\textbf{Lecturer.} Take electrons in a parabolic band of isotropic mass $m$, driven by a uniform force of magnitude $F=qE$, where $q>0$ is the elementary charge. Their drift speed along the force is $v$. At a given field they all emit phonons of energy $\hbar\omega$ at the rate $(N+1)/\tau_0$ and absorb them at the rate $N/\tau_0$; the threshold for emission is ignored for these hot carriers. Each event leaves the direction of motion random. The phonons stay at the lattice temperature $T$, so $N=1/(e^{\hbar\omega/kT}-1)$. The time $\tau_0$ may change with field, and the state is stationary. Find $v$.

\textbf{Student (wrong attempt).} The field supplies the net energy given to phonons:
\begin{equation}
Fv=\frac{\hbar\omega}{\tau_0}\,[(N+1)-N]=\frac{\hbar\omega}{\tau_0}.
\label{energy}
\end{equation}
Emission cools the electrons, so emission brakes them:
\begin{equation}
F=\frac{mv\,(N+1)}{\tau_0}\qquad\text{(wrong)}.
\label{slip}
\end{equation}
Eliminating $F$ gives
\begin{equation}
v_{\mathrm w}=\sqrt{\frac{\hbar\omega}{m(N+1)}}
=\sqrt{\frac{\hbar\omega}{m}\left(1-e^{-\hbar\omega/kT}\right)}
\qquad\text{(wrong)}.
\label{wrong}
\end{equation}

\textbf{Lecturer.} Test it on one free flight. Either kind of event ends a flight, so flight times are exponentially distributed with mean $\tau=\tau_0/(2N+1)$ and $\langle t^2\rangle=2\tau^2$. Flights start with zero mean velocity, so the mean work per flight is $F^2\langle t^2\rangle/(2m)=F^2\tau^2/m$. With your $F=\hbar\omega/(\tau_0v_{\mathrm w})$ this is
\begin{equation}
\frac{F^2\tau^2}{m}=\hbar\omega\,\frac{N+1}{(2N+1)^2}.
\label{work}
\end{equation}
The mean energy loss per event is $\hbar\omega\,[(N+1)-N]/(2N+1)=\hbar\omega/(2N+1)$. The work covers the fraction $(N+1)/(2N+1)$ of it, which is below 1 for $N>0$. Your electrons would cool, so your state is not stationary.

\textbf{Student.} But for $N\to0$ that fraction tends to 1. And absorption gives an electron energy. Why should it brake?

\textbf{Lecturer.} For $N\to0$ absorption vanishes, so that limit cannot test how you treat it. The faulty line is (\ref{slip}). After an absorption the direction is random, so the mean momentum $mv$ is lost, just as after an emission. The two rates subtract in the energy balance and add in the momentum balance.

\textbf{Student.} Then the mended line is
\begin{equation}
F=\frac{mv}{\tau_0}\,[(N+1)+N]=\frac{mv\,(2N+1)}{\tau_0}.
\label{momentum}
\end{equation}
Multiplying by $v$ and using (\ref{energy}) gives $mv^2(2N+1)=\hbar\omega$. Since $2N+1=\coth(\hbar\omega/2kT)$,
\begin{equation}
v_{\mathrm{sat}}=\sqrt{\frac{\hbar\omega}{m}\tanh\frac{\hbar\omega}{2kT}}.
\label{result}
\end{equation}

\textbf{Lecturer.} Both $F$ and $\tau_0$ have cancelled, so the speed is the same at every field for which the premises hold. The work per flight is now $F^2\tau^2/m=mv_{\mathrm{sat}}^2=\hbar\omega/(2N+1)$, which equals the loss.

\textbf{Student.} Does the slip matter at 300 K?

\textbf{Lecturer.} Divide (\ref{wrong}) by (\ref{result}):
\begin{equation}
\frac{v_{\mathrm w}}{v_{\mathrm{sat}}}=\sqrt{\frac{2N+1}{N+1}}=\sqrt{1+e^{-\hbar\omega/kT}}.
\label{ratio}
\end{equation}
For a model $\beta$-Ga$_2$O$_3$ drift region, set $\hbar\omega=44$ meV and assume $m=0.3\,m_{\mathrm e}$, with $m_{\mathrm e}$ the free-electron mass. Then $N=0.223$, and the model gives $v_{\mathrm{sat}}=134$ km/s, against the wrong $v_{\mathrm w}=145$ km/s. The slip raises the speed by 8.7\%. The assumed mass cancels in this relative error.

The two speeds all but coincide in a cold lattice and separate as it warms, with the wrong one falling more slowly. The curves show $v_{\mathrm{sat}}$ and $v_{\mathrm w}$ against the lattice temperature $T$, with $\hbar\omega=44$ meV and $m=0.3\,m_{\mathrm e}$ held fixed.

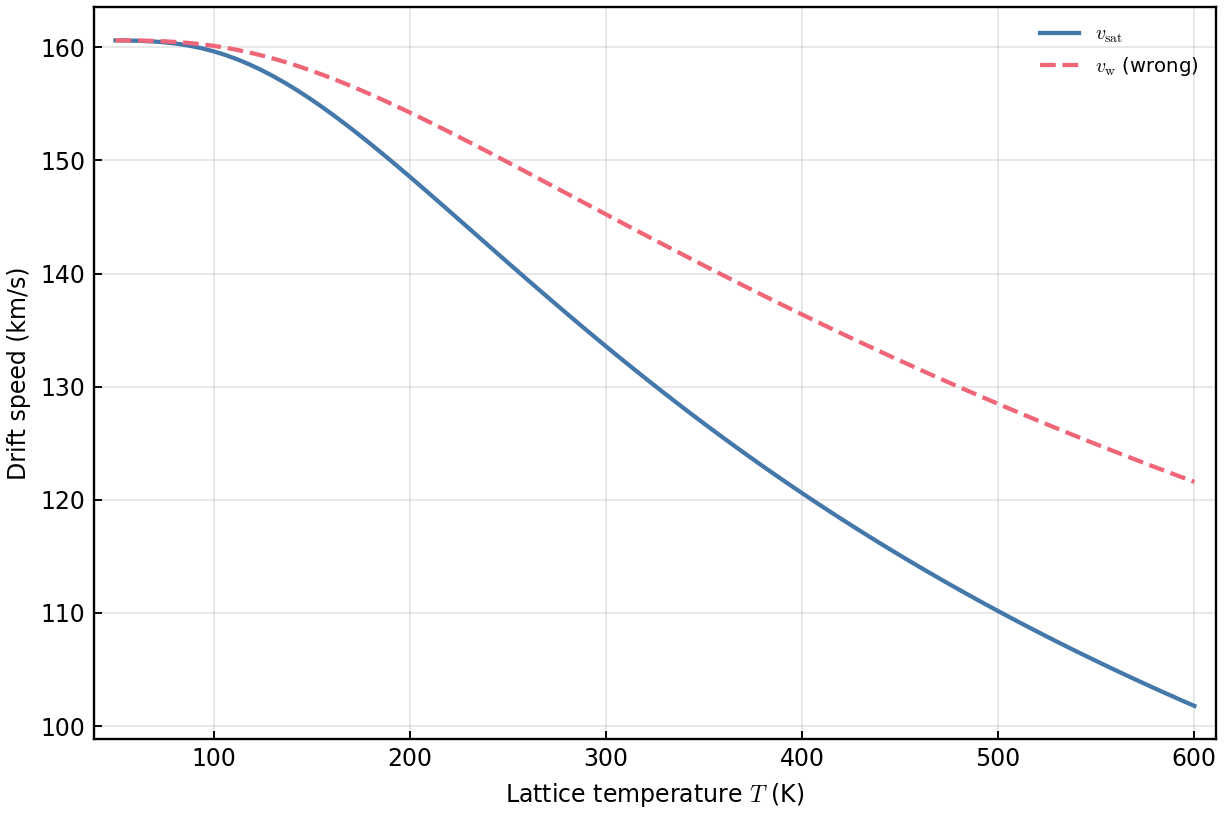

